\subsection*{Problem}

A white deposit lies in the foreline of a PECVD nitride chamber after an NF$_3$ clean. I model it as pure ammonium fluorosilicate that sublimes with full dissociation:
\begin{equation}
\mathrm{(NH_4)_2SiF_6(s) \rightleftharpoons 2\,NH_3(g) + 2\,HF(g) + SiF_4(g)} .
\end{equation}
For this model deposit I assume two total dissociation pressures, in a closed cell that holds the salt and its own vapour:

\begin{center}
\begin{tabular}{cc}
$T$ / K & $P$ / Pa \\ \hline
370 & 12 \\
400 & 95
\end{tabular}
\end{center}

The NF$_3$ is now off. The foreline wall is held at $T_3=$ 390 K, and pure N$_2$ enters at the same temperature with a molar flow $\dot n_{\mathrm N}=$ 0.001 mol/s. The total pressure in the line is uniform, $p_L=$ 200 Pa. The deposit has a mass $m_0=$ 50 g, and its formula mass is 178.15 amu. The standard pressure is $p^\circ=$ 100 kPa.

Find (a) the apparent enthalpy and the reaction enthalpy $\Delta H$ per mole of salt, (b) the dissociation pressure at $T_3$, (c) the time in which the purge removes the deposit, and (d) the heating power that the dissociation takes up.

My premises: the gases are ideal, the solid has unit activity and forms no second solid phase, and $\Delta H$ is constant between the two temperatures of the table. For (c) and (d) the purge leaves saturated, in steady bulk flow, for as long as salt remains.

\subsection*{Solution}

\textbf{Pressure and equilibrium constant.} All the vapour in the cell comes from the salt, so the partial pressures stand in the ratio $2:2:1$. I write $x$ for the partial pressure of SiF$_4$. Then $p_{\mathrm{NH_3}}=p_{\mathrm{HF}}=2x$, the total is $P=5x$, and
\begin{equation}
K=\left(\frac{2x}{p^\circ}\right)^{2}\left(\frac{2x}{p^\circ}\right)^{2}\frac{x}{p^\circ}
=16\left(\frac{P}{5p^\circ}\right)^{5}.
\end{equation}
Solved for the pressure, this is
\begin{equation}
P=5\,p^\circ\left(\frac{K}{16}\right)^{1/5}.
\end{equation}
The logarithm of $P$ contains $\tfrac15\ln K$ and a constant. With the van 't Hoff equation, $d\ln K/d(1/T)=-\Delta H/R$, I get
\begin{equation}
\frac{d\ln P}{d(1/T)}=-\frac{\Delta H}{5R}.
\end{equation}
I define the apparent enthalpy as $\Delta H_{\mathrm{app}}=-R\,d\ln P/d(1/T)$. It equals $\Delta H/5$, the enthalpy per mole of gas formed.

\textbf{(a) Enthalpies.} For constant $\Delta H$ the slope follows from the two readings:
\begin{equation}
\Delta H_{\mathrm{app}}=\frac{R\ln(P_2/P_1)}{1/T_1-1/T_2}
=\frac{(8.314\ \mathrm{J\,mol^{-1}\,K^{-1}})(2.069)}{2.027 \times 10^{-4}\ \mathrm{K^{-1}}}
=84.9\ \mathrm{kJ\,mol^{-1}} .
\end{equation}
Per mole of salt,
\begin{equation}
\Delta H=5\,\Delta H_{\mathrm{app}}=424\ \mathrm{kJ\,mol^{-1}} .
\end{equation}

\textbf{(b) Pressure at the wall temperature.} The first reading gives $K(T_1)=16\,[P_1/(5p^\circ)]^5=1.27 \times 10^{-22}$. I carry it to $T_3$:
\begin{equation}
K(T_3)=K(T_1)\exp\!\left[-\frac{\Delta H}{R}\left(\frac1{T_3}-\frac1{T_1}\right)\right]=1.50 \times 10^{-19} .
\end{equation}
The pressure formula then yields
\begin{equation}
P_3=5\,(100\ \mathrm{kPa})\left(\frac{K(T_3)}{16}\right)^{1/5}=49.4\ \mathrm{Pa} .
\end{equation}

\textbf{(c) Removal time.} Let $r$ be the rate at which salt is lost, in mol/s. The incoming N$_2$ carries none of the three product gases, so they leave at $2r$, $2r$ and $r$. Their ratio is again $2:2:1$. Nitrogen does not enter $K$, so at saturation the three partial pressures add up to $P_3$. In bulk flow the share of a gas in the molar flow is its mole fraction:
\begin{equation}
\frac{5r}{\dot n_{\mathrm N}+5r}=\frac{P_3}{p_L}
\quad\Longrightarrow\quad
r=\frac{\dot n_{\mathrm N}}{5}\,\frac{P_3}{p_L-P_3}.
\end{equation}
This needs $P_3<p_L$, which holds here. The numbers give
\begin{equation}
r=\frac{0.001\ \mathrm{mol\,s^{-1}}}{5}\cdot\frac{49.4\ \mathrm{Pa}}{151\ \mathrm{Pa}}
=6.56 \times 10^{-5}\ \mathrm{mol\,s^{-1}} .
\end{equation}
The molar mass is $M=178.15$ g/mol, so the deposit holds $n_0=m_0/M=0.281$ mol of salt. The time is
\begin{equation}
t=\frac{n_0}{r}=4280\ \mathrm{s}=71.3\ \mathrm{min}.
\end{equation}

The removal time falls steeply as the wall gets warmer, and at each temperature shown it is longer at the higher line pressure. The curves give $t$ against $T_3$ for $p_L=$ 200 Pa and 400 Pa, with $\dot n_{\mathrm N}=$ 0.001 mol/s and $m_0=$ 50 g held fixed. The vertical line marks the wall temperature of the problem, 390 K.

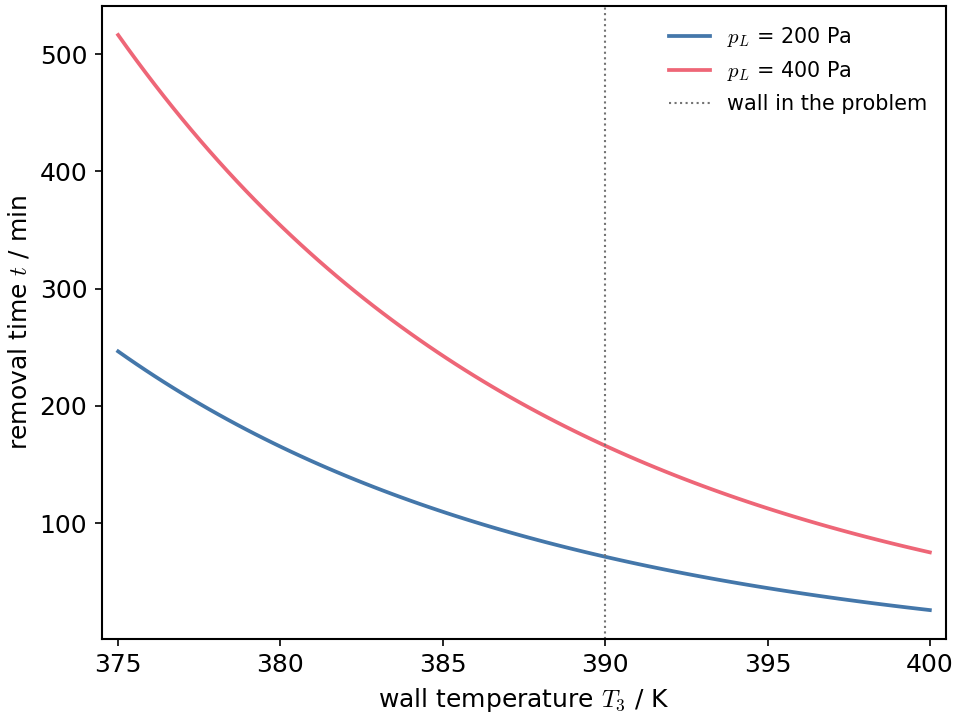

\textbf{(d) Heating power.} Each mole of salt takes up $\Delta H$, and the purge enters at the wall temperature. The dissociation therefore draws
\begin{equation}
\dot Q=r\,\Delta H=(6.56 \times 10^{-5}\ \mathrm{mol\,s^{-1}})(424\ \mathrm{kJ\,mol^{-1}})=27.8\ \mathrm{W}.
\end{equation}
If I put $\Delta H_{\mathrm{app}}$ in place of $\Delta H$ here, I would get one fifth of this power, because $r$ counts moles of salt and each of them forms five moles of gas.